Substrate quenching of a combustion-precursor film: the plane-source assumption

1. Model and conventions

A precursor film fills 0 < x < d and a semi-infinite substrate fills x > d. T(x,t) is the rise above a uniform initial temperature. Premises:

• Heat flows along x by Fourier's law. The thickness d, the conductivities k_f, k_s and the volumetric heat capacities c_f, c_s are constant (f: film, s: substrate).
• The reaction releases heat h per unit volume, uniformly through the film and at a constant rate during 0 < t < τ.
• No heat crosses the free surface x = 0. Temperature and heat flux are continuous at x = d.

Per unit area, the film has heat Q = hd, power q = Q/τ, heat capacity C = c_f d and thermal resistance R = d/k_f. The effusivities are b = √(k_s c_s) and b_f = √(k_f c_f). A film that kept its heat would reach the adiabatic rise

T_ad = Q/C = h/c_f,

which is independent of d. The Laplace transform of T in time is θ(x,p).

2. Where the assumption enters

In the substrate c_s pθ = k_s ∂²θ/∂x². The decaying solution is proportional to exp[−x√(p c_s/k_s)], so the flux j(t) entering the substrate has the transform b√p θ(d,p). The convolution theorem gives

T(d,t) = [1/(b√π)] ∫₀ᵗ j(t′) dt′/√(t − t′).  (1)

With T_m the mean rise of the film, its energy balance during the release is

j = q − C dT_m/dt.  (2)

The plane-source assumption collapses the film to a plane while keeping Q. It enters twice: C = 0 makes j = q in (2), and R = 0 makes T(0,t) = T(d,t).

Equation (1) then gives T = 2q√t/(b√π) up to t = τ. Afterwards √t is replaced by √t − √(t − τ), which decreases. The peak is

T₀ = 2Q/(b√(πτ)),  T₀/T_ad = 2c_f d/(b√(πτ)).  (3)

At fixed h and τ, T₀ is proportional to d. But T₀ was derived with C = 0, whereas T_ad is set by C. To compare them within one model, restore the thickness.

3. The film with finite thickness

In the film, during the release,

c_f ∂T/∂t = k_f ∂²T/∂x² + q/d.

First locate the peak. The heating rate v = ∂T/∂t obeys the source-free equations, with initial value q/C in the film and zero in the substrate. The maximum principle gives 0 ≤ v ≤ q/C. Hence, for t ≤ τ:

• T does not fall at any point.
• k_f ∂²T/∂x² = c_f (v − q/C) ≤ 0 in the film. The slope vanishes at x = 0, so the film is hottest there.
• j ≤ q by (2), so T(d,t) ≤ T₀ by (1).

The substrate contains no source, and after t = τ neither does the film. By the same principle, the peak over all positions and times is T_max = T(0,τ).

To find it, the source may be left on for all t. Define β = b_f/b and u = √(pRC). The transformed film solution with zero slope at x = 0 is

θ = [q/(Cp²)] [1 − A cosh(ux/d)].

The interface condition is −k_f ∂θ/∂x = b√p θ. Since k_f u/d = b_f √p, it reads βA sinh u = 1 − A cosh u, so

A = 1/(cosh u + β sinh u).

Put r = (1 − β)/(1 + β), for which |r| < 1. With all sums over n = 0, 1, 2, …, the geometric series gives

A = (1 + r) Σ (−r)ⁿ exp[−(2n + 1)u],  1 = (1 + r) Σ (−r)ⁿ.

Each term of θ(0,p) therefore has the form [1 − exp(−z√p)]/p², with z = (2n + 1)√(RC). The inverse of [1 − exp(−z√p)]/p is erf(z/(2√t)). The extra factor 1/p integrates this in time, giving t H(z/(2√t)) with

H(y) = (1 + 2y²) erf y + (2y/√π) exp(−y²) − 2y².

At t = τ,

T_max = T_ad (1 + r) Σ (−r)ⁿ H((n + 1/2)η),  η = √(RC/τ).  (4)

Here η² is the diffusion time of the film, RC = c_f d²/k_f, divided by the release time. As η → ∞ at fixed β, every H tends to 1 and T_max tends to T_ad.

4. The first correction

Expand (4) for small η. From its definition, H(0) = 0, H′(0) = 4/√π, H″ = −4 erfc y and H‴ = (8/√π) exp(−y²). Taylor's theorem gives, for y ≥ 0,

H(y) = 4y/√π − 2y² + g(y),  0 ≤ g(y) ≤ 4y³/(3√π).

Differentiating the geometric series supplies the sums

(1 + r) Σ (−r)ⁿ (2n + 1) = β,
(1 + r) Σ (−r)ⁿ (2n + 1)² = 2β² − 1.

Thus

T_max = T_ad [2βη/√π + (1/2 − β²)η²] + E,

where E collects the terms in g. Because βη = C/(b√τ), the first term is T₀. Using T_ad η² = qR and β²R = C/b²,

T_max = T₀ + qR/2 − qC/b² + E.  (5)

To bound E, put ρ = |r| and sum the bound on g with weights ρⁿ:

|E| ≤ T_ad η³ (1 + r)(1 + 23ρ + 23ρ² + ρ³)/[6√π (1 − ρ)⁴].  (6)

At fixed β, the correction in (5) is of order T_ad η² and the remainder is of order T_ad η³.

The two correction terms match the two places where the assumption entered.

• Resistance. At leading order the flux inside the film is qx/d. Integrating qx/(d k_f) across the film puts the free surface qR/2 above the interface.
• Storage. Inserting the leading-order temperature in (2) gives j = q − qC/(b√(πt)). Since ∫₀ᵗ dt′/√(t′(t − t′)) = π, equation (1) lowers the interface temperature by qC/b².

Define the relative correction δ = T_max/T₀ − 1. Its first-order value is

δ₁ = (√π/4)(1 − 2β²) η/β.  (7)

For given materials δ₁ is proportional to d/√τ. It is positive for b_f < b/√2 and negative for b_f > b/√2. So T₀ is an upper bound for the substrate surface during the release, but the free surface of a film of low effusivity can exceed it.

5. Size for a precursor film on glass

Take d = 10 nm and τ = 1 s. The indium oxide precursor and the glass are represented by assumed model parameters, and the results below belong to this model:

• film: h = 2 × 10⁹ J/m³, c_f = 2 × 10⁶ J/(m³ K), k_f = 0.2 W/(m K);
• glass: c_s = 2 × 10⁶ J/(m³ K), k_s = 1 W/(m K).

The semi-infinite substrate stands for glass much thicker than √(k_s τ/c_s) = 0.71 mm.

These inputs give Q = 20 J/m², b = 1410 J/(m² K √s), β = 0.447, RC = 1.00 × 10⁻⁹ s and η = 3.16 × 10⁻⁵. The temperatures are:

Adiabatic rise T_ad: 1000 K
Plane-source peak T₀: 0.0160 K
Resistance term qR/2: 5.00 × 10⁻⁷ K
Storage term qC/b², to be subtracted: 2.00 × 10⁻⁷ K
Net first correction: 3.00 × 10⁻⁷ K
Bound (6) on the remainder: 3.7 × 10⁻¹⁰ K

The resistance term is the larger one, and the peak lies above T₀ by the fraction δ₁ = 1.88 × 10⁻⁵. The remainder is less than a hundredth of this correction.

By (7), δ₁ reaches 1 % at d = 5.3 × 10⁻⁶ m for the same τ, or at τ = 3.5 × 10⁻⁶ s for the same d. Shortening the release at fixed d and Q gives the following comparison with the full series (4):

τ (s) | η | T₀ (K) | δ₁ from (7) | δ from (4)
1 | 3.16 × 10⁻⁵ | 0.0160 | 1.88 × 10⁻⁵ | 1.88 × 10⁻⁵
0.001 | 0.00100 | 0.505 | 5.94 × 10⁻⁴ | 5.94 × 10⁻⁴
1 × 10⁻⁶ | 0.0316 | 16.0 | 0.0188 | 0.0185
1 × 10⁻⁹ | 1 | 505 | 0.594 | 0.224

In the first three rows δ₁ agrees with δ to within 2 %. In the last row the release time equals the diffusion time of the film, and δ₁ is more than twice δ.

The plot below shows T_max from (4) and the plane-source peak T₀ against the release time, for the model film on glass at fixed d = 10 nm and Q = 20 J/m². For τ much longer than RC = 1.00 × 10⁻⁹ s the two curves run together, falling as 1/√τ far below the adiabatic rise. Only for τ shorter than RC does T_max level off at T_ad = 1000 K, while T₀, which neglects the film's heat capacity, grows without bound as the release is shortened.

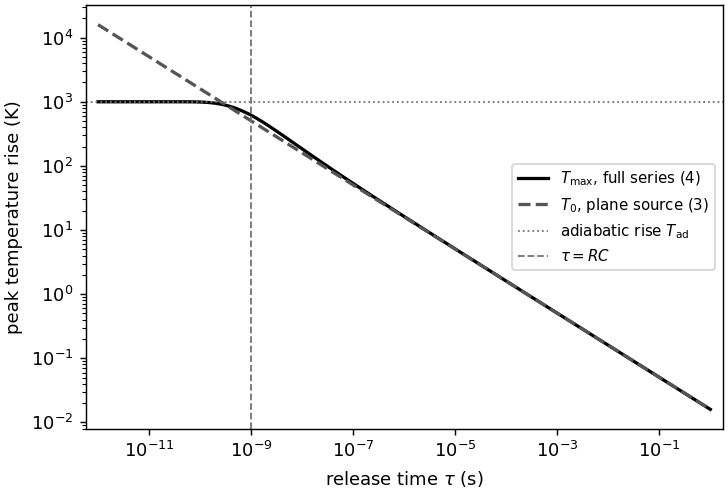

For the release over 1 s, with the film's heat capacity and resistance both included, T_max/T_ad = 1.60 × 10⁻⁵. The peak rise is proportional to thickness up to the relative correction δ₁, and the 10 nm model film cannot be assigned its adiabatic temperature.